The Vosko–Wilk–Nusair formula from a Padé form of the derivative

Problem

The logarithmic density derivative of the correlation energy of the homogeneous electron gas is represented by a ratio of polynomials in the square root of the density parameter. Find the lowest-order ratio that meets the premises below, integrate it in closed form, obtain its high-density and low-density expansions and the correlation potential, and evaluate the result for the paramagnetic gas at rₛ = 2.

Conventions and premises

The gas is uniform, at zero temperature and of fixed spin polarisation. Energies are in hartree and lengths in bohr. The density parameter rₛ is defined through the number density n by 4πrₛ³/3 = 1/n, and ε is the correlation energy per electron. Logarithms are natural, and arctan is the principal branch. Put

x = √rₛ,  g = rₛ dε/drₛ.

Since drₛ = 2x dx, the definition of g is equivalent to

dε/dx = (2/x)g.  (1)

P1 (high density). As x → 0, g tends to a constant A > 0, and its expansion in x has no linear term.

P2 (low density). As x → ∞, ε tends to zero. The expansion of g in powers of 1/x begins with a term in x⁻² and a term in x⁻³, and neither coefficient vanishes.

P3 (Padé form). The function g is a ratio of two real polynomials in x, of the lowest degrees compatible with P1 and P2.

P4 (roots). The denominator of g has one real root x₀, which is negative. Its other roots are a complex-conjugate pair with negative real part.

The coefficients that these premises leave free are inputs. The results below hold for the function ε defined by P1 to P4, at every rₛ > 0.

Step 1. The form of the approximant

Write g as a fraction in lowest terms. By P1 it is finite at x = 0, so the denominator does not vanish there and can be normalised to 1 at x = 0. The numerator then equals A at x = 0. At large x a rational function behaves as x raised to the degree of the numerator minus the degree of the denominator. By P2 the degree of the denominator therefore exceeds that of the numerator by two.

The first candidate has degrees 0 and 2:

g = A/(1 + b₁x + b₂x²) = A[1 − b₁x + O(x²)].

P1 forces b₁ = 0. The function is then even in x, so its large-x expansion has no x⁻³ term. This contradicts P2, and the candidate is rejected.

The next candidate has degrees 1 and 3:

g = A(1 + a₁x)/(1 + b₁x + b₂x² + b₃x³) = A[1 + (a₁ − b₁)x + O(x²)].

P1 forces a₁ = b₁, so numerator and denominator share their linear coefficient:

rₛ dε/drₛ = A(1 + b₁x)/D(x),  D(x) = 1 + b₁x + b₂x² + b₃x³.  (2)

Step 7 shows that, under P4, this form has both low-density terms required by P2. It is thus the form selected by P3. Besides A it contains three parameters.

Step 2. Change to the parameters of the roots

By P4 the cubic D is proportional to (x − x₀)X(x), where

X(x) = x² + bx + c

has the complex roots (−b ± iQ)/2, with

Q = √(4c − b²).

In these parameters P4 reads

x₀ < 0,  b > 0,  4c > b².  (3)

Completing the square gives

4X(x) = (2x + b)² + Q²,  (4)

so X is positive for every real argument. In particular X(0) = c and X(x₀) are positive. Also x − x₀ > 0 for x ≥ 0, so g has no pole at any physical density.

Multiplying out,

(x − x₀)X(x) = x³ + (b − x₀)x² + (c − bx₀)x − cx₀.

Because D(0) = 1, the constant of proportionality is fixed by the last term:

(x − x₀)X(x) = −cx₀ D(x).

Comparison of the coefficients of x, x² and x³ gives

b₁ = (bx₀ − c)/(cx₀),  b₂ = (x₀ − b)/(cx₀),  b₃ = −1/(cx₀).  (5)

By (3), each of these fractions has a negative numerator and a negative denominator, so b₁, b₂ and b₃ are positive. The cubic determines its roots and the roots determine the normalised cubic. The sets (b₁, b₂, b₃) and (x₀, b, c) therefore carry the same information.

Multiply the numerator of (2) by the same factor −cx₀:

−cx₀(1 + b₁x) = −cx₀ + (c − bx₀)x = c(x − x₀) − bx₀x.

Hence

g = A[c(x − x₀) − bx₀x]/[(x − x₀)X(x)].  (6)

Step 3. Partial fractions

Insert (6) in (1) and separate the two terms of the numerator. The factor x − x₀ cancels in the first and the factor x cancels in the second:

dε/dx = A{2c/[xX(x)] − 2bx₀/[(x − x₀)X(x)]}.  (7)

Both terms are multiples of 1/[(x − p)X(x)], with p = 0 in the first and p = x₀ in the second. One decomposition, for a general p ≤ 0, serves for both. Start from

X(x) − X(p) = x² − p² + b(x − p) = (x − p)(x + b + p).

Divide by (x − p)X(x) and rearrange:

X(p)/[(x − p)X(x)] = 1/(x − p) − (x + b + p)/X(x).

Now double this equation and write 2(x + b + p) = (2x + b) + (b + 2p), which isolates the derivative dX/dx = 2x + b:

2X(p)/[(x − p)X(x)] = 2/(x − p) − (2x + b)/X(x) − (b + 2p)/X(x).  (8)

Step 4. The three elementary integrals

For x > 0 and p ≤ 0, both x − p and X(x) are positive. The first term on the right of (8) then integrates to ln[(x − p)²], and the second to −ln X(x).

For the third term define

θ(x) = arctan[Q/(2x + b)].

Since b > 0, the argument is positive and finite for x ≥ 0. The angle θ is therefore smooth there and lies between 0 and π/2. The chain rule and (4) give

dθ/dx = −2Q/[(2x + b)² + Q²] = −Q/[2X(x)].

Thus an antiderivative of −1/X is 2θ/Q, and the third term integrates to 2(b + 2p)θ/Q. Adding the three pieces, define

F(x; p) = ln[(x − p)²/X(x)] + [2(b + 2p)/Q] θ(x).  (9)

By construction,

dF(x; p)/dx = 2X(p)/[(x − p)X(x)].  (10)

Step 5. Assembly and the constant of integration

Since X(0) = c, the first term in the braces of (7) is dF(x; 0)/dx. By (10) the second term, with its sign, is w dF(x; x₀)/dx, where

w = −bx₀/X(x₀).

This weight is positive by (3). Integration of (7) gives

ε = A[F(x; 0) + wF(x; x₀)] + K,

with K a constant. As x → ∞, the ratio (x − p)²/X(x) tends to 1 and θ tends to 0, so F(x; p) tends to 0 for both values of p. Then ε tends to K, and P2 requires K = 0. Written out,

ε = A{ ln[x²/X(x)] + (2b/Q) arctan[Q/(2x + b)]
  − [bx₀/X(x₀)] ( ln[(x − x₀)²/X(x)] + [2(b + 2x₀)/Q] arctan[Q/(2x + b)] ) }.  (11)

This is the Vosko–Wilk–Nusair formula, with x = √rₛ, X(x) = x² + bx + c and Q = √(4c − b²).

The same boundary condition lets (1) be written as a definite integral:

ε(x) = −∫ (2/t)g(t) dt, taken from t = x to t = ∞.  (12)

Because b₁, b₂ and b₃ are positive, (2) gives 0 < g < A for x > 0. By (12), ε is then negative at every density, and by (1) it rises monotonically towards zero as rₛ increases.

Step 6. High-density expansion

Subtracting A from (2) gives

g − A = −A(b₂x² + b₃x³)/D(x).

With 1/D = 1 − b₁x + O(x²), this becomes

g = A[1 − b₂x² + (b₁b₂ − b₃)x³ + O(x⁴)].

Insert this in (1) and integrate term by term. The constant term gives A ln x² = A ln rₛ, and each power xᵐ in g gives 2xᵐ/m in ε. Therefore

ε = A ln rₛ + C − Ab₂rₛ + (2/3)(b₁b₂ − b₃)A rₛ^(3/2) + O(rₛ²).  (13)

The constant C is already fixed by the choice K = 0. In (11) the term A ln x² equals A ln rₛ, and the remainder is analytic at x = 0. Its value there is

C = A{ −ln c + (2b/Q)θ₀ + w( ln(x₀²/c) + [2(b + 2x₀)/Q]θ₀ ) },  (14)

where θ₀ = θ(0) = arctan(Q/b).

The expansion (13) has no rₛ^(1/2) term. This can be checked on the closed form. By (8) with p = 0, the slope of F(x; 0) − ln x² at x = 0 is −b/c − b/c = −2b/c. By (10), the slope of wF(x; x₀) at x = 0 is

[−bx₀/X(x₀)] · 2X(x₀)/(−x₀c) = 2b/c.

The two slopes cancel. The second line of (11) thus removes the rₛ^(1/2) term that the first line would have by itself.

Step 7. Low-density expansion

Put u = 1/x and k = c − bx₀, which is positive by (3). The numerator in (6) is kx − cx₀. Dividing numerator and denominator by x³ gives

g = Au²(k − cx₀u)/[(1 − x₀u)(1 + bu + cu²)].

The reciprocal of the denominator is 1 − (b − x₀)u + O(u²). The coefficient of Au³ in g is therefore

−cx₀ − k(b − x₀) = −cx₀ − kb + cx₀ − bx₀² = −b(k + x₀²),

so that

g = A[ku² − b(k + x₀²)u³ + O(u⁴)].

Neither coefficient vanishes, because k > 0 and b > 0. This confirms P2 and completes Step 1.

In (12), each power t⁻ᵐ in g contributes −2x⁻ᵐ/m to ε. Hence

ε = d₁/rₛ + d₂/rₛ^(3/2) + O(rₛ⁻²),  (15)

with

d₁ = −A(c − bx₀),  d₂ = (2/3)Ab(c − bx₀ + x₀²).

The 1/rₛ term is negative and the rₛ^(−3/2) term is positive.

Step 8. Ranges of the two series

The numerator in (6) takes the nonzero value −bx₀² at x = x₀. Being real and linear, it cannot vanish at the complex roots of X. All three roots of the denominator are therefore poles of g. Their moduli are |x₀| and, for the complex pair whose product is c, √c.

The Taylor series of a rational function converges inside the circle through the nearest pole and diverges outside it. Term-by-term integration leaves this radius unchanged. Applied in x and in u = 1/x, this shows that the series (13) converges for rₛ < min(x₀², c) and the series (15) converges for rₛ > max(x₀², c). Strictly between these two bounds both series diverge, while (11) remains valid.

Step 9. The correlation potential

The correlation potential is defined as the density derivative of the correlation energy per volume, v = d(nε)/dn. Since n is proportional to rₛ⁻³, we have n d/dn = −(rₛ/3) d/drₛ. With (6),

v = ε − g/3 = ε − (A/3)[c(x − x₀) − bx₀x]/[(x − x₀)X(x)].  (16)

Since g is positive and ε is negative, v < ε < 0.

Numerical illustration

The given paramagnetic set is A = 0.0310907 hartree, x₀ = −0.10498, b = 3.72744 and c = 12.9352. Here 4c − b² = 37.8470 is positive, so all three conditions (3) hold. The quantities that do not depend on density are

Q = 6.15199,  X(x₀) = 12.5549,  w = 0.031168.

By (5), the Padé coefficients are

b₁ = 9.81379,  b₂ = 2.82224,  b₃ = 0.736411.

By (14) and (15), the constants of the two expansions are

C = −0.04665 hartree,  d₁ = −0.4143 hartree,  d₂ = 1.030 hartree.

The chosen value rₛ = 2 lies between x₀² = 0.01102 and c = 12.9352. By Step 8 neither series converges there, so the closed form is used. Its ingredients are

x = 1.41421,  X(x) = 20.2066,  θ = 0.753627 rad.

From (9), with the logarithm written first and the arctangent term second,

F(x; 0) = −2.31286 + 0.91323 = −1.39963,

F(x; x₀) = −2.16965 + 0.86179 = −1.30786.

Their weighted sum is F(x; 0) + wF(x; x₀) = −1.44039. Multiplication by A gives the correlation energy per electron,

ε = −0.044783 hartree = −1.219 eV.

As a check, numerical quadrature of (12), with g in the unfactorised form (2), gives −0.044783 hartree.

Equation (6) gives g = 0.020463 hartree, which lies between 0 and A as Step 5 requires. By (16), the correlation potential at rₛ = 2 is

v = −0.051604 hartree = −1.404 eV.

The density parameter rₛ is varied on a logarithmic axis in the figure, which shows ε and v for the same paramagnetic A, x₀, b and c, together with the leading terms A ln rₛ + C of (13). The energy follows this straight line at high density, then bends away and approaches zero from below, with v below ε throughout. Between the marked values x₀² = 0.01102 and c = 12.9352 both series diverge, while the closed form (11) passes smoothly from one regime to the other.

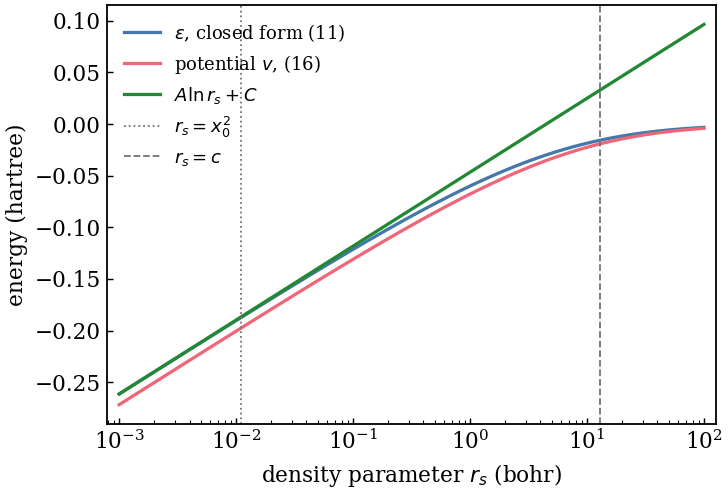

